SPEED CROSSOVER IN STRESS-ASSISTED ATOMIC REMOVAL
Margin comments on the assumption of fresh sites

▸ "A bond under the contact breaks at the rate k = k₀ exp(sv/(k_B T))."

Here s is the stress, counted positive when it assists breaking, v the activation volume and k₀ the rate at zero stress. The model is a ceria abrasive that removes silicate groups from silicon dioxide. Each surface site presents one group at a time. A contact of length l slides over the site at speed V, so the group is stressed for the time l/V. With constant k, it survives with probability exp(−kl/V). The quantities s, T and l are taken as independent of V.

▸ "Removal per pass is proportional to 1 − exp(−kl/V)."

This is the probability that a group is removed, given that it was ready to be removed when the contact arrived. To use it for every pass is to assume that each site has become ready again since the last removal. That is the assumption examined here.

▸ "The total rate is linear in V at low speed and independent of V at high speed."

The step from one pass to a rate needs the number of passes per unit time. Let successive contacts reach a site after equal sliding distances L > l. There are then V/L passes per unit time. If d is the thickness lost when every site gives up one group, the removal rate is

R₀ = (d/L) V [1 − exp(−κ/V)], with κ = kl.

For V ≪ κ the bracket tends to 1 and R₀ → dV/L. For V ≫ κ it tends to κ/V and R₀ → dκ/L. The two asymptotes cross at V = κ.

The time between contacts is (L − l)/V. It shrinks to zero in the same limit that produces the plateau, so a finite recovery time must matter there.

▸ Dropping the assumption

After a removal, let the newly exposed group become ready at a rate r, between contacts and not under them. A site then loses at most one group per pass. Take r as independent of s and V, and define

ρ = r(L − l), a = κ/V, b = ρ/V.

Let f be the probability that a site is ready when a contact arrives. After the contact it is still ready with probability f e⁻ᵃ. The unready probability, 1 − f e⁻ᵃ, shrinks by the factor e⁻ᵇ before the next contact. In the steady state,

f = 1 − (1 − f e⁻ᵃ) e⁻ᵇ,
f = (1 − e⁻ᵇ)/(1 − e⁻ᵃ⁻ᵇ).

Any deviation from this f is multiplied by e⁻ᵃ⁻ᵇ < 1 in each period, so the steady state is reached from any start.

▸ The first correction

Write 1 − e⁻ᵃ⁻ᵇ = (1 − e⁻ᵇ) + e⁻ᵇ(1 − e⁻ᵃ) and divide by 1 − e⁻ᵇ. This gives 1/f = 1 + q, with

q = (1 − e⁻ᵃ)/(eᵇ − 1).

The corrected rate is therefore

R = R₀/(1 + q) = R₀ [1 − q + q²/(1 + q)].

The first correction is the relative change −q, and the last term is the whole remainder.

Since 1 − e⁻ᵃ < a and eᵇ − 1 > b, q is smaller than ε = a/b = κ/ρ at every finite speed. To see how q depends on speed, divide its numerator and denominator by 1/V. As V grows, V(1 − e⁻ᵃ) rises and V(eᵇ − 1) falls, so q rises, from 0 at V → 0 to ε at V → ∞.

▸ What happens to the two limits

The linear law at low speed survives, because q → 0. The plateau survives as well, but its height changes:

R∞ = (d/L) κ/(1 + ε) = (d/L) κρ/(κ + ρ).

The asymptotes now cross at V = κ/(1 + ε). Letting r → ∞ at fixed V restores R₀. Letting V → ∞ at fixed r does not, so the order of the limits matters.

▸ The approach to the plateau

The full rate can be written symmetrically in κ and ρ:

R = (dV/L) · 2/[coth(a/2) + coth(b/2)].

With coth x = 1/x + x/3 + … for small x, this becomes, when V exceeds both κ and ρ by a large factor,

R ≈ R∞ (1 − ab/12), with ab = κρ/V².

For R₀ the relative deficit is a/2 to leading order, with a = κ/V. Finite recovery replaces a 1/V approach by a 1/V² approach to a lower plateau.

▸ How large is it for ceria on silicon dioxide?

The temperature is 300 K. The other parameters of the model are assumed: k₀ = 10⁶ s⁻¹, s = 1 GPa, v = 0.02 nm³, l = 10 nm, L = 0.1 m, r = 50 s⁻¹ and d = 0.3 nm. The results below belong to this model.

They give sv/(k_B T) = 4.83 and k = 1.25 × 10⁸ s⁻¹. The two characteristic speeds are κ = 1.25 m/s and ρ = 5.00 m/s, so ε = 0.250.

Speed V | R₀ | R | first correction q | full reduction
1 m/s | 2.14 nm/s | 2.13 nm/s | 0.484 % | 0.482 %
2 m/s | 2.79 nm/s | 2.68 nm/s | 4.16 % | 3.99 %
5 m/s | 3.32 nm/s | 2.94 nm/s | 12.9 % | 11.4 %
20 m/s | 3.64 nm/s | 3.00 nm/s | 21.3 % | 17.6 %
V → ∞ | 3.75 nm/s | 3.00 nm/s | 25.0 % | 20.0 %

At 1 m/s the correction is below one percent: the gap between contacts lasts 100 ms, against a mean recovery time 1/r of 20 ms. On the plateau the corrected rate is 0.800 of the uncorrected one, and the crossing of the asymptotes moves from 1.25 m/s to 1.00 m/s.

The two rates rise together at low speed and then separate: R settles early on its lower plateau, while R₀ is still climbing towards its own at 20 m/s. Both are plotted against V, with κ = 1.25 m/s, ρ = 5.00 m/s, d = 0.3 nm and L = 0.1 m held fixed, and the horizontal lines mark the two plateaus.

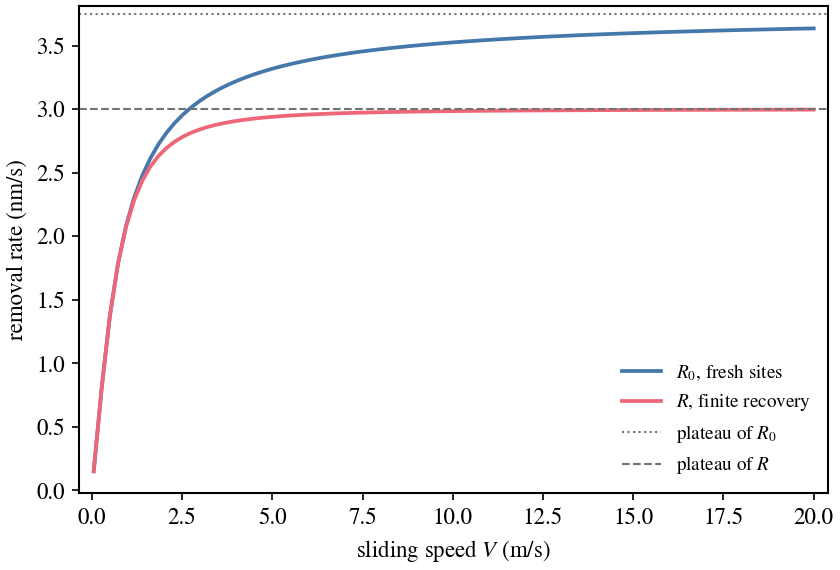

▸ A consequence for the activation volume

Suppose the activation volume is read from the stress dependence of the plateau. Since κ contains exp(sv/(k_B T)) and ρ does not depend on s,

v_app = k_B T ∂ln R∞/∂s = v/(1 + ε).

To first order in ε the reading is too small by the fraction ε. In the model, v_app = 0.0160 nm³ instead of 0.02 nm³.

The correction grows with stress, because ε is proportional to k. It reaches ε = 1 at

s₁ = (k_B T/v) ln[ρ/(k₀ l)],

which is 1.29 GPa here. At s₁ the plateau has half the height that fresh sites would give, and the apparent activation volume is v/2. For s well above s₁, R∞ tends to dρ/L: recovery of the sites then sets the plateau, and stress no longer raises it.